The outer electron of an excited sodium atom has three 3p orbitals, $p_x$, $p_y$ and $p_z$. A hydrogen molecule with one quantum of rotation ($J=1$) has three states with the same angular shapes, except that the lobes now say where the bond points. Put such a molecule in a tetrahedral gap of silicon, start it in $|x\rangle$, with its bond mostly along $x$, and load the crystal slowly: first along $z$, then also along $x$, then also along $y$, with 1 GPa each. Its path is the orange line in panel (a).

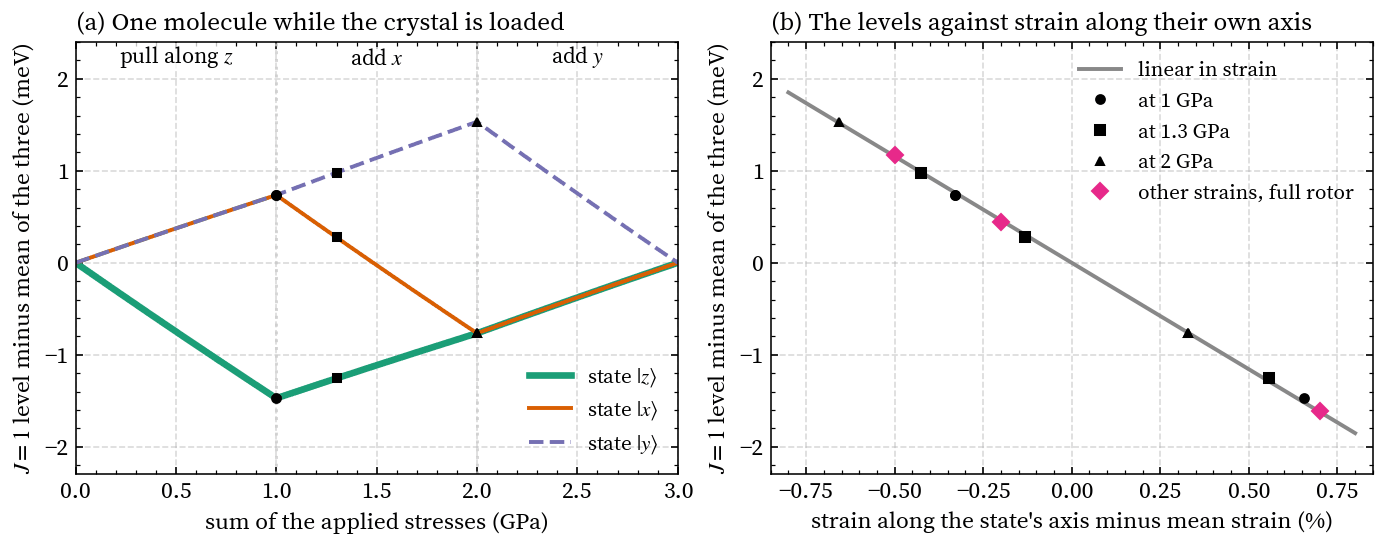

**What carries over.** A cubic surrounding leaves the three orientations equal in energy, as it does for p orbitals without spin. The pull along $z$ narrows the crystal along $x$, and our molecule climbs together with $|y\rangle$. Once the pull along $x$ begins, it descends. Find where orange crosses zero and subtract the 1 GPa already applied along $z$: the pull along $x$ is then about half the pull along $z$, so the strain along $x$ equals the mean of the three. At the end all three strains are equal and the splitting is gone, although the crystal is under its greatest total load.

Panel (b) condenses the journey into one slope. To first order, a p level would also follow a single straight line here, with its own coefficient.

**What the cage decides.** The levels come from a rigid rotor with its centre clamped and a model repulsion from the silicon atoms. The four nearest atoms alone would give a slope of $+2.2$ meV per percent of strain, because stretching turns their directions towards the stretched axis. Read the slope of the grey line and subtract this: the six next neighbours must supply about $-4.5$ meV per percent. Two of them recede along the stretched axis while four close in from the sides, and this repulsion changes steeply with distance. The farther shell therefore sets the sign.

**What changes: spin.** Follow orange to 2 GPa, where it joins teal. With equal pulls along $x$ and $z$, symmetry makes these two orientations equivalent, and the molecule has a true orbital pair. A p electron would not keep that pair intact, since spin–orbit coupling splits it. In free sodium this coupling separates the 3p levels by 2.1 meV, about as much as the gap between the joined lines and the dashed one. For the molecule, the magnetic dipole energy of its two protons is only of order $3\times10^{-7}$ meV, so the meeting stays sharp on any scale drawn here.

The energies are estimates of scale for a model cage. Letting the molecule's centre move shrinks the splitting under a single 1 GPa pull by roughly a third, but $|z\rangle$ remains lowest. A hydrogen molecule thus comes close to the spinless p electron of the textbooks.